# Short-time quantum transition-state theory: solution key

## Question

A particle of mass $m$ moves on a line with Hamiltonian $\hat H=\hat p^2/2m+V(\hat q)$ at temperature $T$. Its $N$-fold generalised Kubo flux–side function is built with the same cyclically invariant dividing surface in the flux factor and in the side factor. For surfaces that also satisfy the conditions (14) below, such as those given by a fixed function of finitely many normal modes, show that this function has a nonzero limit as $t\to0^+$, and that for large $N$ the limit is the transition-state flux of ring-polymer molecular dynamics (RPMD-TST). This is the Hele–Althorpe result.

- (a) Derive it in phase space, with normal modes.
- (b) Derive it again in position space, from an equation of motion.
- (c) State what each route assumes.
- (d) Apply it to a free hydrogen atom.

## Conventions and statement of the result

Put $\beta=1/k_BT$, $\beta_N=\beta/N$ and $\ell^2=\beta_N\hbar^2/m$. Bold vectors have $N$ components, one for each bead of a ring, and the bead index $j$ is counted modulo $N$. The cyclic shift, $(\Pi\mathbf q)_j=q_{j+1}$, is an orthogonal map. Integrals without limits run over the whole range, and $\theta$ is the unit step function. The potential is smooth and bounded below, with $|V''|\le K$ for some constant $K$.

The dividing surface is $f(\mathbf q)=0$, with products at $f>0$. The function $f$ is smooth, $f(\Pi\mathbf q)=f(\mathbf q)$, and its gradient does not vanish on the surface. Define

$$G=\sum_j\left(\frac{\partial f}{\partial q_j}\right)^2,\qquad \mathbf n=\frac{\nabla f}{\sqrt G},\qquad S=\frac{\nabla f\cdot\mathbf p}{m},$$

so that $S$ is the rate of change of $f$ at momentum $\mathbf p$.

In real time, $N$ copies of the particle evolve independently under $\hat H_N=\sum_j\hat H_j$, whose potential is $\mathcal V(\mathbf q)=\sum_jV(q_j)$. In imaginary time they are joined into a ring. With $\mathbf x=\mathbf q+\boldsymbol\Delta/2$ and $\mathbf y=\mathbf q-\boldsymbol\Delta/2$, the side factor and the thermal factor are

$$A(\mathbf q,\boldsymbol\Delta,t)=\langle\mathbf x|e^{i\hat H_Nt/\hbar}\,\theta[f(\hat{\mathbf q})]\,e^{-i\hat H_Nt/\hbar}|\mathbf y\rangle,\qquad \rho(\mathbf q,\boldsymbol\Delta)=\prod_j\langle y_{j-1}|e^{-\beta_N\hat H}|x_j\rangle .$$

The generalised Kubo flux–side function is

$$C_N(t)=\int d\mathbf q\,d\boldsymbol\Delta\;\rho\;\delta[f(\mathbf q)]\,\frac{-i\hbar}{m}\,\nabla f\cdot\nabla_\Delta A .\tag{1}$$

Here $-i\hbar\nabla_\Delta$ is the mean of the momentum operator applied on the left and on the right of the side operator, and the flux is taken at the midpoint $\mathbf q$. The transition-state rate constant is defined by $k^\ddagger Z_r=C_N(0^+)$, where $Z_r$ is the reactant partition function per unit length.

For surfaces that also satisfy the conditions (14) below, such as those given by a fixed function of finitely many normal modes, the result to be proved is

$$C_N(0^+)\simeq\int d\mathbf q\;\rho_0(\mathbf q)\,\delta[f(\mathbf q)]\sqrt{\frac{G}{2\pi m\beta_N}},\tag{2}$$

where $\simeq$ means that the ratio of the two sides tends to 1 as $N\to\infty$, and

$$\rho_0=\frac{e^{-\beta_NU_N}}{(2\pi\ell^2)^{N/2}},\qquad U_N=\frac{m\,|\Pi\mathbf q-\mathbf q|^2}{2\beta_N^2\hbar^2}+\mathcal V(\mathbf q).$$

The right side of (2) is positive. It is the RPMD-TST flux, which is defined as the classical one-way flux of the ring polymer,

$$\int\frac{d\mathbf q\,d\mathbf p}{(2\pi\hbar)^N}\,e^{-\beta_N(|\mathbf p|^2/2m+U_N)}\,\delta(f)\,S\,\theta(S).$$

Indeed, the momentum integral supplies the prefactor of $\rho_0$ and makes $S$ a centred Gaussian variable of variance $G/m\beta_N$. For such a variable the mean of $S\theta(S)$ is the standard deviation divided by $\sqrt{2\pi}$.

### The thermal factor at large N

Both routes take as a premise the symmetric Trotter form of each imaginary-time step,

$$\langle y|e^{-\beta_N\hat H}|x\rangle\approx\frac{1}{\sqrt{2\pi\ell^2}}\exp\left[-\frac{(x-y)^2}{2\ell^2}-\frac{\beta_N}{2}\big(V(x)+V(y)\big)\right].$$

The link lengths are $x_j-y_{j-1}=(q_j-q_{j-1})+\tfrac12(\Delta_j+\Delta_{j-1})$. Square them and sum round the ring. The cross terms collect into $\sum_j\Delta_j(q_{j+1}-q_{j-1})$, and the terms quadratic in $\boldsymbol\Delta$ into $|\boldsymbol\Delta|^2-\tfrac14|\Pi\boldsymbol\Delta-\boldsymbol\Delta|^2$. Hence

$$\rho=\rho_0\exp\left[-\frac{|\boldsymbol\Delta|^2-\tfrac14|\Pi\boldsymbol\Delta-\boldsymbol\Delta|^2+\boldsymbol\Delta\cdot(\Pi\mathbf q-\Pi^{-1}\mathbf q)}{2\ell^2}-R\right].\tag{3}$$

The remainder is $R=\tfrac12\beta_N[\mathcal V(\mathbf x)+\mathcal V(\mathbf y)-2\mathcal V(\mathbf q)]$. Taylor's theorem bounds it by $|R|\le K\beta_N|\boldsymbol\Delta|^2/8$.

## (a) Phase-space route

**Step 1. Turn the end points into momenta.** Insert position states $|\mathbf z\rangle$ at the step function in $A$. At fixed end points the potential contributes a phase of order $t$ to each propagator, so the leading term as $t\to0^+$ is the free one. Since $|\mathbf z-\mathbf y|^2-|\mathbf z-\mathbf x|^2=2(\mathbf z-\mathbf q)\cdot\boldsymbol\Delta$, the two propagators multiply to

$$\left(\frac{m}{2\pi\hbar t}\right)^N\exp\left[\frac{im(\mathbf z-\mathbf q)\cdot\boldsymbol\Delta}{\hbar t}\right].$$

The substitution $\mathbf p=m(\mathbf z-\mathbf q)/t$ removes $t$ from both the prefactor and the phase:

$$A\to\int\frac{d\mathbf p}{(2\pi\hbar)^N}\,e^{i\mathbf p\cdot\boldsymbol\Delta/\hbar}\,\theta[f(\mathbf q+\mathbf pt/m)].\tag{4}$$

**Step 2. Take the short-time limit.** In (1) the derivative $-i\hbar\nabla_\Delta$ now brings down $\mathbf p$, and so produces the factor $S$. The delta function sets $f(\mathbf q)=0$. Because the side factor contains the same $f$, its argument is $tS+O(t^2)$, and the step function tends to $\theta(S)$ for $t\to0^+$. Therefore

$$C_N(0^+)=\int\frac{d\mathbf q\,d\mathbf p}{(2\pi\hbar)^N}\,W\,\delta(f)\,S\,\theta(S),\qquad W=\int d\boldsymbol\Delta\;\rho\,e^{i\mathbf p\cdot\boldsymbol\Delta/\hbar}.\tag{5}$$

This is a one-way flux weighted by the Wigner transform of the thermal factor. It holds at each $N$.

**Step 3. Introduce normal modes.** With $\varphi_\nu=2\pi\nu/N$ and $N>2M$, write

$$q_j=Q_0+\sqrt2\sum_{\nu=1}^M\big[Q_\nu\cos j\varphi_\nu+Q_{-\nu}\sin j\varphi_\nu\big]+\text{higher modes}.$$

The amplitude $Q_0$ is the centroid. For this route, assume that $f=\Phi(Q_{-M},\dots,Q_M)$, where neither $M$ nor the function $\Phi$ depends on $N$. Write $\Phi_\nu=\partial\Phi/\partial Q_\nu$, and let $P_\nu$ be the corresponding amplitudes of $\mathbf p$. The mode patterns are orthogonal with squared norm $N$, so

$$S=\frac1m\sum_\nu\Phi_\nu P_\nu,\qquad G=\frac gN,\qquad g=\sum_\nu\Phi_\nu^2,$$

with sums from $-M$ to $M$. By the addition theorems, the shift $\Pi$ rotates each pair of amplitudes:

$$Q_\nu\to Q_\nu\cos\varphi_\nu+Q_{-\nu}\sin\varphi_\nu .\tag{6}$$

**Step 4. Find the weight of the retained momenta.** The higher momentum modes occur in (5) through the Fourier phase alone. Integrating over them gives delta functions that set the higher modes of $\boldsymbol\Delta$ to zero. Call the remaining amplitudes $X_\nu/N$. Then $\mathbf p\cdot\boldsymbol\Delta=\sum_\nu P_\nu X_\nu$, and the measure is $\prod_\nu dP_\nu\,dX_\nu/2\pi\hbar$.

By (6), the vector $\Pi\mathbf q-\Pi^{-1}\mathbf q$ has amplitudes $2Q_{-\nu}\sin\varphi_\nu$. Define $c_\nu=\cos(\varphi_\nu/2)$ and $\omega_\nu=N\sin\varphi_\nu/\beta\hbar$. The exponent of (3), together with the Fourier phase, becomes

$$\sum_\nu\left[-\frac{mc_\nu^2X_\nu^2}{2\beta\hbar^2}+\frac{i}{\hbar}X_\nu\big(P_\nu+im\omega_\nu Q_{-\nu}\big)\right]-R .$$

The remainder obeys $|R|\le K\beta\sum_\nu X_\nu^2/8N^2$. It vanishes as $N\to\infty$, while the Gaussian widths in $X_\nu$ stay finite. Dropping it and doing the Gaussian integrals gives

$$C_N(0^+)\simeq\int d\mathbf q\,\rho_0\,\delta(f)\int\prod_\nu dP_\nu\;w\,S\,\theta(S),$$

$$w=\prod_\nu\sqrt{\frac{\beta}{2\pi mc_\nu^2}}\,\exp\left[-\frac{\beta\,(P_\nu+im\omega_\nu Q_{-\nu})^2}{2mc_\nu^2}\right].\tag{7}$$

For $N\to\infty$, $c_\nu\to1$ and $\omega_\nu\to2\pi\nu/\beta\hbar$. The weight $w$ is then an isotropic Maxwell distribution whose centre is displaced by the imaginary vector with components $-im\omega_\nu Q_{-\nu}$.

**Step 5. Use cyclic invariance.** The function $\Phi$ is unchanged by every power of $\Pi$ at every $N>2M$. It is thus unchanged by the rotation (6) with angles $\nu\alpha$ whenever $\alpha$ is a rational multiple of $2\pi$, and by continuity for all $\alpha$. Differentiating at $\alpha=0$ gives

$$\sum_\nu\nu\,Q_{-\nu}\Phi_\nu=0 .\tag{8}$$

In the limit of large $N$, the imaginary displacement is therefore orthogonal to the gradient of $\Phi$.

**Step 6. Integrate over the momenta.** Rotate the momentum axes so that one component, $P_\parallel$, lies along that gradient. Then $S=\sqrt g\,P_\parallel/m$. By (8) the displacement lies in the other $2M$ components, on which $S\theta(S)$ does not depend. Each of those integrals is a normalised Gaussian with a complex centre, and equals 1 by Cauchy's theorem. What remains is real:

$$\int_0^\infty dP_\parallel\sqrt{\frac{\beta}{2\pi m}}\;e^{-\beta P_\parallel^2/2m}\,\frac{\sqrt g\,P_\parallel}{m}=\sqrt{\frac{g}{2\pi m\beta}}=\sqrt{\frac{G}{2\pi m\beta_N}} .$$

The last equality uses $g=NG$ and $\beta=N\beta_N$. This proves (2).

## (b) Position-space route

**Step 1. Write the equation of motion.** Take the matrix element of the Heisenberg equation for the side operator between $\langle\mathbf x|$ and $|\mathbf y\rangle$. Since $\nabla_x^2-\nabla_y^2=2\nabla_q\cdot\nabla_\Delta$,

$$\frac{\partial A}{\partial t}=-\frac{i\hbar}{m}\nabla_q\cdot\nabla_\Delta A+\frac i\hbar\big[\mathcal V(\mathbf x)-\mathcal V(\mathbf y)\big]A,\qquad A\big|_{t=0}=\theta[f(\mathbf q)]\,\delta(\boldsymbol\Delta).\tag{9}$$

Equation (1) needs $A$ on the surface, where the initial value is discontinuous. We therefore look for a boundary-layer solution there.

**Step 2. Magnify the layer.** Choose a point $\mathbf q_0$ on the surface and put $\mathbf q=\mathbf q_0+\tau\boldsymbol\xi$ and $t=\tau t'$, leaving $\boldsymbol\Delta$ unscaled. The time derivative and the kinetic term both scale as $1/\tau$, so the potential term is of relative order $\tau$. The initial step becomes $\theta(\mathbf n\cdot\boldsymbol\xi)$ as $\tau\to0$. The limiting problem has a flat surface and no potential.

Let $r=\mathbf n\cdot(\mathbf q-\mathbf q_0)$ and $s=\mathbf n\cdot\boldsymbol\Delta$, and let $\boldsymbol\Delta_\perp$ be the tangential part of $\boldsymbol\Delta$. The initial value does not vary along the flat surface, so $A=\delta(\boldsymbol\Delta_\perp)\,B(r,s,t)$ with

$$\frac{\partial B}{\partial t}=-\frac{i\hbar}{m}\frac{\partial^2B}{\partial r\,\partial s},\qquad B\big|_{t=0}=\theta(r)\,\delta(s).$$

For $t>0$ the solution is

$$B=\frac{i}{2\pi}\,\frac{e^{-imrs/\hbar t}}{s+i0},\tag{10}$$

where $i0$ puts the pole just below the real axis. To verify it, differentiate: both sides of the equation equal $-mr\,e^{-imrs/\hbar t}/2\pi\hbar t^2$. For the initial value, the residue theorem shows that $e^{-i\lambda s}/(s+i0)$ tends to $-2\pi i\,\delta(s)$ as $\lambda\to+\infty$ and to zero as $\lambda\to-\infty$. With $\lambda=mr/\hbar t$, this reproduces $\theta(r)\delta(s)$.

**Step 3. Read off the limit.** The flux factor puts $\mathbf q$ on the same surface, so $r=0$. There (10) equals $i/[2\pi(s+i0)]$ and does not depend on time. Insert this in (1), use $\nabla f\cdot\nabla_\Delta=\sqrt G\,\partial/\partial s$, and integrate by parts in $s$:

$$C_N(0^+)=-\frac{\hbar}{2\pi m}\int d\mathbf q\;\delta(f)\sqrt G\int\frac{ds}{s+i0}\,\frac{\partial}{\partial s}\rho(\mathbf q,s\mathbf n).\tag{11}$$

This holds at each $N$. It expresses the limit through the thermal factor of a ring opened along the normal to the surface.

**Step 4. Evaluate the thermal factor on the normal.** Put $s=\ell u$ in (3). Then $\rho=\rho_0\exp(-\tfrac12\gamma u^2-bu-R)$, where

$$\gamma=1-\tfrac14|\Pi\mathbf n-\mathbf n|^2,\qquad b=\frac{D}{2\ell\sqrt G},\qquad D=\nabla f\cdot(\Pi\mathbf q-\Pi^{-1}\mathbf q).$$

The remainder obeys $|R|\le K\beta^2\hbar^2u^2/8mN^2$ and drops out as $N\to\infty$. Since $\hbar/m\ell=1/\sqrt{m\beta_N}$, equation (11) becomes

$$C_N(0^+)\simeq\int d\mathbf q\;\rho_0\,\delta(f)\sqrt{\frac{G}{2\pi m\beta_N}}\;J(\gamma,b),\tag{12}$$

$$J=\frac{1}{\sqrt{2\pi}}\int du\,\frac{\gamma u+b}{u+i0}\,e^{-\gamma u^2/2-bu}.$$

Split $1/(u+i0)$ into its principal value and $-i\pi\delta(u)$, and combine the contributions of $u$ and $-u$:

$$J=\sqrt{\frac2\pi}\int_0^\infty du\left[\gamma\cosh bu-\frac{b\sinh bu}{u}\right]e^{-\gamma u^2/2}-ib\sqrt{\frac\pi2}.$$

Thus $J$ is continuous for $\gamma>0$, and $J(\gamma,0)=\sqrt\gamma$. It remains to show that $\gamma\to1$ and $b\to0$.

**Step 5. Use cyclic invariance.** Join the ring to its shifted copy by a straight line and put $\psi(\lambda)=f[\mathbf q+\lambda(\Pi\mathbf q-\mathbf q)]$. Invariance gives $\psi(1)=\psi(0)$, and also $\nabla f(\Pi\mathbf q)=\Pi\nabla f(\mathbf q)$. The slopes at the two ends are then

$$\psi'(0)=\nabla f\cdot(\Pi\mathbf q-\mathbf q),\qquad \psi'(1)=\nabla f\cdot(\mathbf q-\Pi^{-1}\mathbf q),$$

with the gradient taken at $\mathbf q$. Their sum is $D$. The trapezoidal rule with its remainder, applied to $\psi'$, gives for some $\lambda_*$ between 0 and 1

$$0=\int_0^1\psi'\,d\lambda=\frac D2-\frac{\psi'''(\lambda_*)}{12},\qquad\text{so}\qquad D=\frac{\psi'''(\lambda_*)}{6}.\tag{13}$$

The terms of first and second order in the link lengths have cancelled. Consequently

$$b=\frac{N\psi'''(\lambda_*)}{12}\sqrt{\frac{m}{\beta\hbar^2\,NG}} .$$

For this route, assume that on the rings which carry the weight $\rho_0\,\delta(f)$, as $N\to\infty$,

$$NG\ \text{stays bounded away from zero},\qquad |\Pi\mathbf n-\mathbf n|\to0,\qquad N\max_\lambda|\psi'''|\to0 .\tag{14}$$

Then $\gamma\to1$, $b\to0$ and $J\to1$, so (12) reduces to (2).

**Step 6. See why the two surfaces must coincide.** Suppose that the side factor contained another function $\tilde f$, nonzero at the point $\mathbf q$ of the flux surface. That point would lie outside the boundary layer, and $A$ would tend to $\theta(\tilde f)\,\delta(\boldsymbol\Delta)$. The integral over $\boldsymbol\Delta$ in (1) would give $(i\hbar/m)\sqrt G\,\theta(\tilde f)\,\partial_s\rho$ at $s=0$. This replaces $J$ in (12) by $-i\sqrt{2\pi}\,b\,\theta(\tilde f)$, which vanishes with $b$. The nonzero limit comes from the points that the two surfaces share.

## (c) What each route assumes

**Premises common to both.**

1. The function $C_N$ is defined by (1), for a smooth potential that is bounded below and has bounded curvature.
2. One smooth, cyclically invariant $f$, with $G>0$ on the surface, appears in both the flux and the side factor.
3. The limit $t\to0^+$ is taken at fixed $N$, and $N\to\infty$ afterwards. The inner integrals are done at fixed $\mathbf q$, and both limits may be taken under the integral signs.
4. The Trotter form (3) is used in the large-$N$ step. The short-time formulas (5) and (11) need neither this form nor cyclic invariance.

**Route (a)** assumes that the free propagator gives the leading short-time term of the integral over $\mathbf z$. It also assumes that $f$ is a fixed function of a fixed, finite number of normal modes. This turns the discrete symmetry into a continuous one and yields (8). The route delivers the joint weight (7) of all the retained momenta.

**Route (b)** uses no propagator, momentum integral or mode expansion. It assumes that the solution of the scaled form of (9) tends, as a distribution in $\boldsymbol\Delta$, to that of the flat, force-free problem. It also assumes the conditions (14), and it uses invariance under a single shift, through (13).

**How the two classes of surface compare.** A surface of route (a) meets (14). There $NG=g$ does not depend on $N$, and $|\Pi\mathbf n-\mathbf n|\le2\sin(\pi M/N)$. The retained amplitudes of $\Pi\mathbf q-\mathbf q$ are $O(1/N)$, so $\psi'''=O(N^{-3})$.

Route (b) also covers $f=N^{-1}\sum_j\chi(q_j)$, where $\chi'$ lies between two positive constants and $\chi''$ and $\chi'''$ are bounded. For nonlinear $\chi$ this function depends on all the modes. The Gaussian factor in $\rho_0$ makes the links of order $\ell\propto N^{-1/2}$. Hence $|\Pi\mathbf n-\mathbf n|^2=O(1/N)$ and $\psi'''=O(N^{-3/2})$, and (14) holds.

**Where both need the symmetry.** For the non-invariant choice $f=Q_1$, the sum in (8) equals $Q_{-1}$, and $b$ tends to $2\pi Q_{-1}\sqrt{m/\beta\hbar^2}$. Neither vanishes, so neither argument goes through.

**Relation to the quantum rate.** Both routes concern $t\to0^+$. The constant $k^\ddagger$ equals the quantum rate constant if two further conditions hold. First, there is no recrossing, in the sense that $C_N(t)$ keeps its short-time value at all later times. Second, the long-time value of $C_N$ is the quantum reactive flux. These conditions have to be checked for the given potential and surface.

## (d) The free hydrogen atom

Take $V=0$ and motion along one axis, with $m$ = 1.008 amu and $T$ = 300 K.

### Centroid surface

Let $f=Q_0$. Every component of the gradient is $1/N$, so $G=1/N$, $\gamma=1$ and $D=0$. For $V=0$ the Trotter form is the free kernel itself and $R=0$. Equation (2) is therefore an equality at each $N$.

Integrating $\rho_0$ over all beads but one composes the $N$ kernels into

$$\langle q|e^{-\beta\hat H}|q\rangle=\frac1\Lambda,\qquad \Lambda=\frac{h}{\sqrt{2\pi mk_BT}}.$$

The weight is translation invariant, and at fixed separations $q_j-q_N$, replacing the last bead by the centroid has unit Jacobian. Hence $\int d\mathbf q\,\rho_0\,\delta(Q_0)=1/\Lambda=Z_r$, and

$$C_N(0^+)=\frac1\Lambda\sqrt{\frac{1}{2\pi m\beta}}=\frac{k_BT}{h}.\tag{15}$$

The mass and $N$ both cancel. The thermal wavelength is $\Lambda$ = 1.00 Å, the rate constant is $k^\ddagger=\sqrt{k_BT/2\pi m}$ = 628 m/s, and the flux is $k^\ddagger Z_r$ = 6.25 × 10¹² s⁻¹.

Both conditions of part (c) can be verified here. For $V=0$, equation (4) is an equality at every $t>0$. Since $f$ is linear, the argument of the step function on the surface is $tS$, with no higher terms. Thus $C_N(t)=k_BT/h$ for all $t>0$, and there is no recrossing. The quantum flux follows separately from plane waves, each transmitted with probability 1:

$$\int_0^\infty\frac{dp}{h}\,\frac pm\,e^{-\beta p^2/2m}=\frac{k_BT}{h}.$$

For the free atom with the centroid surface, short-time quantum transition-state theory therefore gives the quantum rate.

### A curved surface

To separate the two sides of (2) at finite $N$, take $N\ge3$ and

$$f=Q_0+\tfrac12\kappa a^2,\qquad a^2=Q_1^2+Q_{-1}^2,\qquad \kappa>0 .$$

This surface is cyclically invariant by (6). It is quadratic, so (13) gives $D=0$, and $J=\sqrt\gamma$. In terms of modes,

$$NG=1+\kappa^2a^2,\qquad \gamma NG=1+\kappa^2a^2\cos^2(\pi/N).$$

The delta function removes the integral over $Q_0$. Under $\rho_0$, the amplitudes $Q_1$ and $Q_{-1}$ are independent centred Gaussian variables of variance

$$\sigma_N^2=\frac{\beta\hbar^2}{4mN^2\sin^2(\pi/N)},$$

so $\eta=a^2/2\sigma_N^2$ has the density $e^{-\eta}$ on the positive axis. Put $\varepsilon_N=2\kappa^2\sigma_N^2$. One integration by parts gives the average that is needed:

$$F(\varepsilon)=\int_0^\infty d\eta\;e^{-\eta}\sqrt{1+\varepsilon\eta}=1+\frac{\sqrt{\pi\varepsilon}}{2}\,e^{1/\varepsilon}\operatorname{erfc}\frac{1}{\sqrt\varepsilon}.$$

In units of $k_BT/h$, the quantum limit (12) is $F[\varepsilon_N\cos^2(\pi/N)]$, and the ring-polymer flux on the right of (2) is $F(\varepsilon_N)$. Both arguments tend to $\varepsilon_\infty=\kappa^2\beta\hbar^2/2\pi^2m$. An assumed curvature $\kappa$ = 10 Å⁻¹ for this model surface gives $\varepsilon_\infty$ = 0.813 and the following values.

| $N$ | Quantum limit, in $k_BT/h$ | RPMD-TST flux, in $k_BT/h$ |
|---|---|---|
| 4 | 1.211 | 1.380 |
| 8 | 1.292 | 1.333 |
| 32 | 1.317 | 1.320 |
| $\infty$ | 1.319 | 1.319 |

The two columns approach each other, as (2) requires. Their common limit exceeds the quantum flux $k_BT/h$, because $F(\varepsilon)>1$ for $\varepsilon>0$. On this surface the argument of the step function in (4) is

$$tS+\frac{\kappa t^2}{2m^2}\big(P_1^2+P_{-1}^2\big),$$

so a straight path that leaves with $S<0$ and nonzero $P_1$ or $P_{-1}$ crosses the surface again. Letting $\kappa\to0$ removes this recrossing, sends $F$ to 1 and recovers $k_BT/h$.

The RPMD-TST flux falls and the quantum limit rises as beads are added, and the two close in on the common value 1.319 $k_BT/h$, which recrossing on the curved surface keeps above the quantum flux. The curves are $F(\varepsilon_N)$ and $F[\varepsilon_N\cos^2(\pi/N)]$ for the free hydrogen atom at $T$ = 300 K and $\kappa$ = 10 Å⁻¹, drawn continuously through the whole numbers $N$.

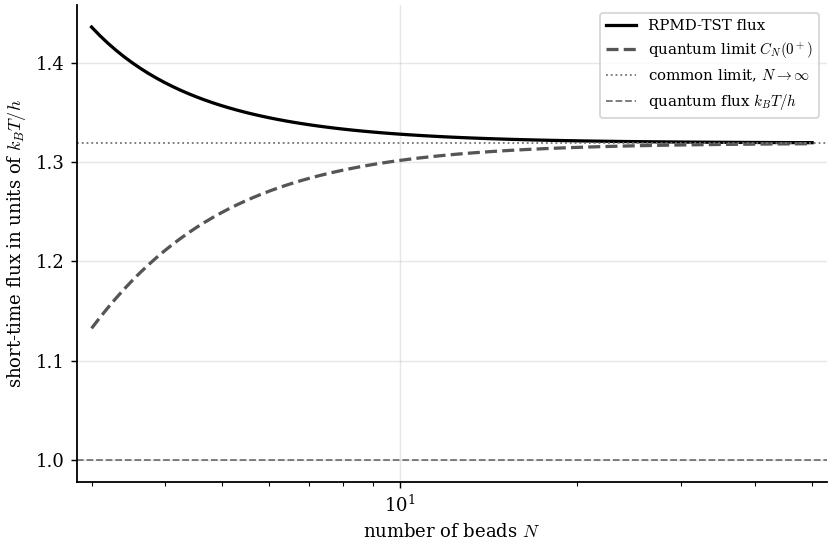

